\section*{Charge-sharing margin of triple-row majority logic}

A cell of a dynamic random-access memory (DRAM) holds one bit as the voltage on a capacitor, which an access transistor connects to a bit line. One word line switches the transistors of one row. In a triple-row activation three word lines are raised together, so that three cells share their charge with each bit line. We derive the shift of the bit-line voltage, show that its sign gives the majority of the three stored bits, and find the margin of that decision. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

All voltages are measured from ground, and $V>0$ is the supply voltage. We consider one bit line and its three activated cells, numbered $i=1,2,3$, under five premises.

\begin{description}
\item[P1, capacitors.] Each cell has the same constant capacitance $C_c$ between its storage node, at voltage $v_i$, and a plate held at a fixed voltage $V_p$. The bit line is a single node at voltage $v_b$, with a constant capacitance $C_b$ to ground that includes the input of the sense amplifier. There are no other capacitances.
\item[P2, switches.] An access transistor is a switch that passes no current when open and has a constant conductance $G>0$ when closed, at all node voltages from $0$ to $V$. The three switches close together at time $t=0$, and closing them injects no charge.
\item[P3, isolation.] From $t=0$ until the sense amplifier fires, no current reaches the four nodes except through the three switches. The precharge circuit is disconnected and there is no leakage.
\item[P4, initial state.] Cell $i$ stores a bit $x_i\in\{0,1\}$ as the voltage $v_i(0)=x_iV$. The bit line is precharged to $v_b(0)=V/2$.
\item[P5, ideal sense amplifier.] When it fires, the amplifier compares $v_b$ with a fixed reference $V/2$. If $v_b$ is higher, it returns 1 and drives the bit line to $V$. If $v_b$ is lower, it returns 0 and drives the bit line to ground. At equality its output is undefined. The switches stay closed until the cells have settled.
\end{description}

The number of cells that store a one is
\begin{equation}
k=x_1+x_2+x_3 .
\end{equation}
The majority function $\mathrm{MAJ}(x_1,x_2,x_3)$ is defined to be 1 for $k\ge2$ and 0 for $k\le1$. We write $V_f$ for the voltage at which the bit line settles if the amplifier has not yet fired, and define the shift as $\Delta V=V_f-V/2$. A positive shift is thus a rise of the bit line.

\subsection*{2. What is conserved}

\begin{quote}
\textbf{Predict.} The cell capacitors end on a plate at $V_p$, while the bit-line capacitance ends on ground. Which combination of the four node voltages stays constant after the switches close? Will $V_p$ appear in the shift?
\end{quote}

By P1 the charge on storage node $i$ is $C_c(v_i-V_p)$, and the charge on the bit line is $C_bv_b$. By P2 the current from the bit line into cell $i$ is $G(v_b-v_i)$. By P3 these currents account for the whole rate of change of each charge. Since $V_p$ is constant, Kirchhoff's current law gives for each cell
\begin{equation}\label{eq:cell}
C_c\frac{dv_i}{dt}=G(v_b-v_i),
\end{equation}
and for the bit line
\begin{equation}\label{eq:line}
C_b\frac{dv_b}{dt}=G\sum_{i=1}^{3}(v_i-v_b).
\end{equation}
Add the three cell equations to the bit-line equation. Each switch current appears once with each sign, so the right-hand sides cancel, and $C_bv_b+C_c(v_1+v_2+v_3)$ has zero time derivative. Call this constant $Q$ and evaluate it at $t=0$ with P4:
\begin{equation}\label{eq:Q}
Q=C_bv_b+C_c(v_1+v_2+v_3)=\frac{C_bV}{2}+kC_cV .
\end{equation}

The total charge on the four nodes is $Q-3C_cV_p$, so this equation expresses conservation of charge. The plate voltage appears neither in the node equations nor in the initial voltages, and therefore it cannot appear in the shift. Also, $Q$ depends on the stored bits through their sum $k$: the patterns $110$, $101$ and $011$ have the same $Q$.

\subsection*{3. Why the four voltages become equal}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:Q} is one relation among four voltages, so three more are needed. Which voltage differences obey an equation of their own? How many different time constants do you expect?
\end{quote}

First subtract Eq.~\eqref{eq:cell} for cell $j$ from the same equation for cell $i$. The bit-line voltage cancels:
\begin{equation}\label{eq:tauc}
\frac{d(v_i-v_j)}{dt}=-\frac{v_i-v_j}{\tau_c},\qquad \tau_c=\frac{C_c}{G}.
\end{equation}
Each difference between two cells therefore decays as $e^{-t/\tau_c}$. Two of these differences are independent, which supplies two of the three relations.

For the third, introduce the mean cell voltage $\bar v=(v_1+v_2+v_3)/3$ and its distance from the bit line, $u=\bar v-v_b$. Averaging Eq.~\eqref{eq:cell} over the cells, and writing the sum in Eq.~\eqref{eq:line} as $3u$, gives
\begin{equation}\label{eq:mean}
\frac{d\bar v}{dt}=-\frac{G}{C_c}\,u,\qquad \frac{dv_b}{dt}=\frac{3G}{C_b}\,u .
\end{equation}
Subtract the second equation from the first:
\begin{equation}\label{eq:tau}
\frac{du}{dt}=-G\left(\frac{1}{C_c}+\frac{3}{C_b}\right)u=-\frac{u}{\tau},\qquad
\tau=\frac{C_cC_b}{G(3C_c+C_b)} .
\end{equation}
By P4 the initial value is $u(0)=kV/3-V/2=(2k-3)V/6$, so
\begin{equation}\label{eq:u}
u(t)=\frac{(2k-3)V}{6}\,e^{-t/\tau}.
\end{equation}

There are two time constants, and both are positive. Equation~\eqref{eq:tauc} brings each cell to the mean $\bar v$, and Eq.~\eqref{eq:u} brings the mean to the bit-line voltage. To see that the bit line itself has a limit, put $v_1+v_2+v_3=3(v_b+u)$ into Eq.~\eqref{eq:Q}:
\begin{equation}\label{eq:Qu}
Q=(3C_c+C_b)\,v_b+3C_c\,u .
\end{equation}
Since $Q$ is constant and $u$ tends to zero, $v_b$ tends to a constant $V_f$, and all three storage nodes tend to the same value.

\subsection*{4. The shift of the bit line}

\begin{quote}
\textbf{Predict.} Two cells store a one and the third stores a zero. Does the bit line move as far as it would if it were connected to a single cell storing a one? Decide separately about the charge that moves it and the capacitance over which that charge spreads.
\end{quote}

Set $u=0$ and $v_b=V_f$ in Eq.~\eqref{eq:Qu}, and take $Q$ from Eq.~\eqref{eq:Q}:
\begin{equation}\label{eq:Vf}
V_f=\frac{kC_cV+C_bV/2}{3C_c+C_b}.
\end{equation}
Subtract $V/2$ over the common denominator:
\begin{equation}
\Delta V=\frac{kC_cV+C_bV/2-3C_cV/2-C_bV/2}{3C_c+C_b}.
\end{equation}
The two terms with $C_b$ in the numerator cancel, because the bit line starts at the voltage from which the shift is measured. The remaining terms give the charge-sharing formula
\begin{equation}\label{eq:shift}
\boxed{\Delta V=\frac{(2k-3)\,C_cV}{2\,(3C_c+C_b)}}
\end{equation}
It holds under P1 to P4, for any positive $C_c$, $C_b$ and $G$. The conductance sets the time constants and drops out of the settled voltage.

To answer the prediction, count charge relative to the level $V/2$. A cell storing a one brings an excess $+C_cV/2$, a cell storing a zero brings $-C_cV/2$, and the bit line brings none. With $k$ ones and $3-k$ zeros the net excess is $(2k-3)C_cV/2$. For $k=2$, the zero cancels one of the ones, and the net excess equals that of a single cell. The two cancelling cells still contribute their capacitance to the denominator, so the bit line moves less far than it would with a single cell.

\begin{quote}
\textbf{Predict.} For the pattern $110$, one cell pulls the bit line down while two pull it up. Can the bit line first move in the wrong direction, or overshoot its final value?
\end{quote}

Insert Eq.~\eqref{eq:u} into the second of Eqs.~\eqref{eq:mean} and integrate from $0$ to $t$:
\begin{equation}
v_b(t)-\frac V2=\frac{3G}{C_b}\,\frac{(2k-3)V}{6}\,\tau\left(1-e^{-t/\tau}\right).
\end{equation}
By Eq.~\eqref{eq:tau}, $G\tau/C_b=C_c/(3C_c+C_b)$, so the factor in front of the last bracket is $\Delta V$:
\begin{equation}\label{eq:time}
v_b(t)-\frac V2=\Delta V\left(1-e^{-t/\tau}\right).
\end{equation}
Integrating the current has thus reproduced Eq.~\eqref{eq:shift}. For $t>0$ the bracket is positive and rises monotonically towards 1. Under P1 to P4 the bit line therefore moves in its final direction from the start and does not overshoot. The time constant $\tau_c$ is absent, because the differences between cells do not enter the total current into the bit line.

\subsection*{5. The sign is the majority}

\begin{quote}
\textbf{Predict.} How many different shifts do the eight bit patterns produce? Can any pattern leave the amplifier with an undefined output?
\end{quote}

Define the positive voltage
\begin{equation}\label{eq:m}
m=\frac{C_cV}{2\,(3C_c+C_b)},
\end{equation}
so that $\Delta V=(2k-3)m$. The eight patterns fall on four equally spaced levels, and P5 assigns an output to each.

\begin{center}
\begin{tabular}{cccc}
\hline
Patterns & $k$ & $\Delta V$ & Output\\
\hline
$000$ & 0 & $-3m$ & 0\\
$100,\ 010,\ 001$ & 1 & $-m$ & 0\\
$110,\ 101,\ 011$ & 2 & $+m$ & 1\\
$111$ & 3 & $+3m$ & 1\\
\hline
\end{tabular}
\end{center}

The integer $2k-3$ is odd, so the shift cannot vanish and the output is defined for every pattern. The shift is positive for $k\ge2$ and negative for $k\le1$. By the definition in Section~1, the ideal sense amplifier returns $\mathrm{MAJ}(x_1,x_2,x_3)$.

The steps of Sections 2 to 4 can be repeated with $n$ cells in place of three. The conserved quantity is still $C_bV/2+kC_cV$, while the total capacitance becomes $nC_c+C_b$, so
\begin{equation}\label{eq:n}
\Delta V_n=\frac{(2k-n)\,C_cV}{2\,(nC_c+C_b)} .
\end{equation}
For $n=2$ and $k=1$ this is zero, and P5 gives no decision. Three is therefore the smallest number of cells above one for which every pattern has a defined output.

\subsection*{6. Fixing one cell gives AND or OR}

\begin{quote}
\textbf{Predict.} Let cells 1 and 2 hold two operands, and write a chosen control bit into cell 3 before the activation. Which control value gives AND, and which gives OR? What do the three cells hold afterwards?
\end{quote}

In ordinary arithmetic on the numbers 0 and 1,
\begin{equation}\label{eq:maj}
\mathrm{MAJ}(x_1,x_2,x_3)=x_1x_2+x_2x_3+x_3x_1-2x_1x_2x_3 .
\end{equation}
To prove this, go through the values of $k$. For $k\le1$ every product contains a zero, and the right-hand side is 0. For $k=2$ one pair product is 1 and the other products vanish. For $k=3$ the right-hand side is $3-2=1$.

Now set $x_3=0$ and $x_3=1$ in turn:
\begin{equation}
\mathrm{MAJ}(x_1,x_2,0)=x_1x_2=x_1\ \mathrm{AND}\ x_2,
\end{equation}
\begin{equation}
\mathrm{MAJ}(x_1,x_2,1)=x_1+x_2-x_1x_2=x_1\ \mathrm{OR}\ x_2 .
\end{equation}
With a control zero, both operands must be one to reach $k=2$. With a control one, a single operand equal to one is enough. The stored control bit thus selects the operation, with the circuit and the reference unchanged.

After the decision, the amplifier holds the bit line at $V$ or at ground. Equation~\eqref{eq:cell} with constant $v_b$ then takes every storage node to that voltage with time constant $\tau_c$. All three cells end up holding the result. An operand that is needed later must therefore be copied beforehand, and the control bit must be restored before it is used again: an AND with result 1 leaves a one in the control cell, which would select OR the next time.

The table also shows that changing an input from 0 to 1 cannot lower the output. This property passes to any composition of majority operations with constant control bits. Negation lacks it, so no such composition produces NOT.

\subsection*{7. The margin}

The margin is defined as the smallest distance of the settled bit line from the reference, taken over all patterns. By the table it is the voltage $m$ of Eq.~\eqref{eq:m}, reached at $k=1$ and $k=2$.

\begin{quote}
\textbf{Predict.} Does fixing the control cell increase the margin? How large an error in the amplifier's threshold can be tolerated?
\end{quote}

For AND the possible values of $k$ are 0, 1 and 2, with shifts $-3m$, $-m$ and $+m$. For OR they are 1, 2 and 3, with shifts $-m$, $+m$ and $+3m$. Both sets contain the two inner levels, so both operations have the margin $m$.

To describe a threshold error, modify P5 so that the amplifier compares $v_b-V/2$ with an offset $V_{\mathrm{os}}$ instead of with zero. It returns the majority for all patterns when its threshold separates the level $k=1$ from the level $k=2$, that is, when $-m<V_{\mathrm{os}}<m$. Let the offset take any value with $|V_{\mathrm{os}}|\le U$, where $U>0$. The necessary and sufficient condition for correct decisions on the settled line is then $m>U$. Solving it for the bit-line capacitance gives
\begin{equation}\label{eq:Cbmax}
C_b<C_c\left(\frac{V}{2U}-3\right).
\end{equation}
No positive $C_b$ satisfies this if $U\ge V/6$.

If the amplifier fires at a finite time $t$, Eq.~\eqref{eq:time} replaces $m$ by $m(1-e^{-t/\tau})$. For $m>U$, this exceeds $U$ when $e^{-t/\tau}<(m-U)/m$, or
\begin{equation}\label{eq:tmin}
t>t_{\min}=\tau\ln\frac{m}{m-U}.
\end{equation}

\begin{quote}
\textbf{Predict.} Is the triple-row margin one third of the margin for reading a single cell?
\end{quote}

Equation~\eqref{eq:n} with $n=1$ gives the single-cell margin $m_1=C_cV/[2(C_c+C_b)]$. With $r=C_b/C_c$,
\begin{equation}\label{eq:ratio}
\frac{m}{m_1}=\frac{C_c+C_b}{3C_c+C_b}=\frac{1+r}{3+r}=1-\frac{2}{3+r}.
\end{equation}
The last form increases with $r$, from $1/3$ as $r\to0$ towards 1 as $r\to\infty$. For every positive $C_b$ the triple-row margin therefore lies between one third of the single-cell margin and the whole of it.

\subsection*{8. Unequal cells and weakened ones}

We now relax the equality of the cells in P1 and P2, and the stored levels in P4. Cell $i$ has a conductance $G_i>0$ and a capacitance $C_i$ anywhere between $(1-\varepsilon)C_c$ and $(1+\varepsilon)C_c$, with $0\le\varepsilon<1$. A stored one starts anywhere between $V-\delta$ and $V$, with $0\le\delta<V/2$. A stored zero still starts at ground, and the amplifier fires after the line has settled.

\begin{quote}
\textbf{Predict.} The subtraction that gave Eq.~\eqref{eq:tauc} used equal cells. Do the four voltages still become equal, and do the conductances affect the final value?
\end{quote}

The switch currents still cancel when the node equations are added, so $C_bv_b+\sum_iC_iv_i$ is constant. Write this constant as $C_TV_f$, where $C_T=C_b+\sum_iC_i$. To show that every node tends to this $V_f$, consider
\begin{equation}
W=\frac12C_b(v_b-V_f)^2+\frac12\sum_iC_i(v_i-V_f)^2 .
\end{equation}
Differentiate and insert the node equations. Switch $i$ contributes its current $G_i(v_i-v_b)$ times $(v_b-V_f)-(v_i-V_f)$, so
\begin{equation}
\frac{dW}{dt}=-\sum_iG_i(v_i-v_b)^2 .
\end{equation}
Next expand the squares of $v_i-v_b=(v_i-V_f)-(v_b-V_f)$, and use $\sum_iC_i(v_i-V_f)=-C_b(v_b-V_f)$, which restates the conservation law:
\begin{equation}
\sum_iC_i(v_i-v_b)^2=2W+C_T(v_b-V_f)^2\ge2W .
\end{equation}
Let $\tau_*$ be the largest of the ratios $C_i/G_i$. Then $G_i\ge C_i/\tau_*$, and the last two equations give $dW/dt\le-2W/\tau_*$. Hence $W\le W(0)e^{-2t/\tau_*}$, and all four voltages tend to $V_f$. In terms of the initial deviations $y_i=v_i(0)-V/2$, the shift is
\begin{equation}\label{eq:general}
\Delta V=\frac{C_1y_1+C_2y_2+C_3y_3}{C_b+C_1+C_2+C_3},
\end{equation}
which contains none of the conductances.

\begin{quote}
\textbf{Predict.} For the pattern $110$, which capacitances and stored levels make the shift smallest? At what $\varepsilon$ does the single zero balance the two ones if $\delta=0$?
\end{quote}

Differentiating Eq.~\eqref{eq:general} gives
\begin{equation}
\frac{\partial\,\Delta V}{\partial y_j}=\frac{C_j}{C_T},\qquad
\frac{\partial\,\Delta V}{\partial C_j}=\frac{y_j-\Delta V}{C_T}.
\end{equation}
The first derivative is positive, so the smallest shift has both ones at their lowest level, $y=V/2-\delta$. The shift is then a mean, with positive weights, of $V/2-\delta$, of $-V/2$ and of the bit line's initial deviation $0$. It lies strictly between $-V/2$ and $V/2-\delta$. By the second derivative formula, it increases with the capacitance of a cell storing a one and decreases with that of the cell storing a zero. The minimum thus has both ones on $(1-\varepsilon)C_c$ and the zero on $(1+\varepsilon)C_c$:
\begin{equation}
m_w=\frac{2(1-\varepsilon)C_c(V/2-\delta)-(1+\varepsilon)C_cV/2}{2(1-\varepsilon)C_c+(1+\varepsilon)C_c+C_b}.
\end{equation}
Collecting terms,
\begin{equation}\label{eq:mw}
m_w=\frac{C_c\left[(1-3\varepsilon)V-4(1-\varepsilon)\delta\right]}{2\left[(3-\varepsilon)C_c+C_b\right]},
\end{equation}
which reduces to $m$ for $\varepsilon=\delta=0$.

The other patterns are no worse. For $k=1$ the same derivatives put the largest shift at a full one on $(1+\varepsilon)C_c$ and two zeros on $(1-\varepsilon)C_c$. That shift is the negative of Eq.~\eqref{eq:mw} taken at $\delta=0$, so it is at most $-m_w$. The patterns $k=3$ and $k=0$ follow from $k=2$ and $k=1$ by raising or lowering one $y_j$, which moves the shift further in the correct direction. The majority is therefore returned for all allowed cells and offsets if $m_w>U$, and the worst case with $k=2$ shows that this condition is also necessary.

For the ideal amplifier the condition is $m_w>0$. With $\delta=0$ it requires $\varepsilon<1/3$, and with $\varepsilon=0$ it requires $\delta<V/4$. A single cell gives the shift $C_1y_1/(C_1+C_b)$, which has the correct sign for any capacitance and any $\delta<V/2$. With equal cells, the triple-row operation thus tolerates half as much loss of the stored one as a single-cell read does.

\subsection*{9. Numerical illustration}

Take a commodity DRAM described by P1 to P5, with $C_c=20$~fF, $C_b=80$~fF and $V=1.2$~V.

\begin{quote}
\textbf{Predict.} Find the settled bit-line voltage for the pattern $110$ from the conserved quantity $Q$, and then check it against Eq.~\eqref{eq:shift}.
\end{quote}

The bit line starts at 0.600~V, and the total capacitance is $3C_c+C_b=140$~fF. For $k=2$, Eq.~\eqref{eq:Q} gives $Q=96$~fC, so $V_f=0.686$~V. The rise equals the margin of Eq.~\eqref{eq:m}, $m=85.7$~mV. The four levels are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $V_f$ (V) & $\Delta V$ (mV) & Output\\
\hline
0 & $0.343$ & $-257$ & 0\\
1 & $0.514$ & $-85.7$ & 0\\
2 & $0.686$ & $+85.7$ & 1\\
3 & $0.857$ & $+257$ & 1\\
\hline
\end{tabular}
\end{center}

With operands 1 and 0, a control zero selects the row $k=1$ and returns 0, their AND. A control one selects the row $k=2$ and returns 1, their OR. A single-cell read has $m_1=120$~mV, so by Eq.~\eqref{eq:ratio} the triple-row operation keeps a fraction 0.714 of that margin.

Now add four assumed model parameters: a switch resistance $1/G=10$~k$\Omega$, an offset bound $U=25$~mV, a capacitance tolerance $\varepsilon=0.1$ and a loss $\delta=100$~mV. The results that depend on them belong to this model. For equal, fully charged cells, $\tau=114$~ps and $\tau_c=200$~ps. Since $m>U$, Eq.~\eqref{eq:tmin} applies, and every pattern is read correctly after $t_{\min}=39.4$~ps. By Eq.~\eqref{eq:Cbmax}, the settled decision stays correct for bit-line capacitances below 420~fF.

By Eq.~\eqref{eq:mw}, the capacitance tolerance alone lowers the margin to 60.9~mV, and the loss alone lowers it to 57.1~mV. Together they leave $m_w=34.8$~mV. This exceeds the offset bound by 9.78~mV, so the settled model returns the majority, and with it AND and OR, for every pattern and every allowed set of cells.

How large may the bit-line capacitance become before the margin falls to the offset bound? The figure shows the settled margins $m_1$, $m$ and $m_w$ against $C_b$ for $C_c=20$~fF and $V=1.2$~V, with $\varepsilon=0.1$ and $\delta=100$~mV in $m_w$. As $C_b$ grows, the margin $m$ of three equal cells approaches that of a single cell and falls to $U=25$~mV at 420~fF, whereas the worst-case margin $m_w$ reaches this bound already at 134~fF.

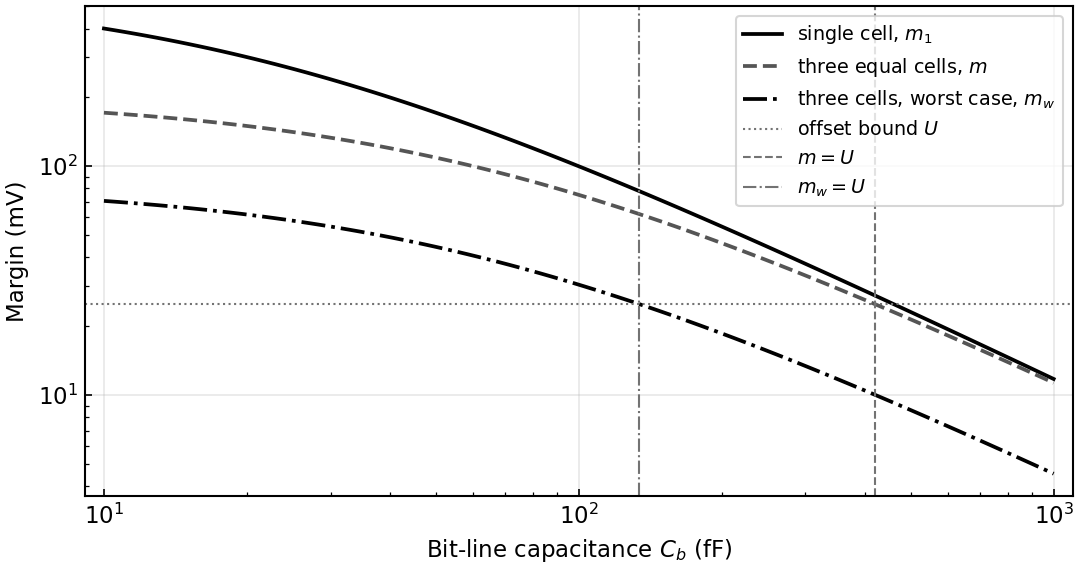

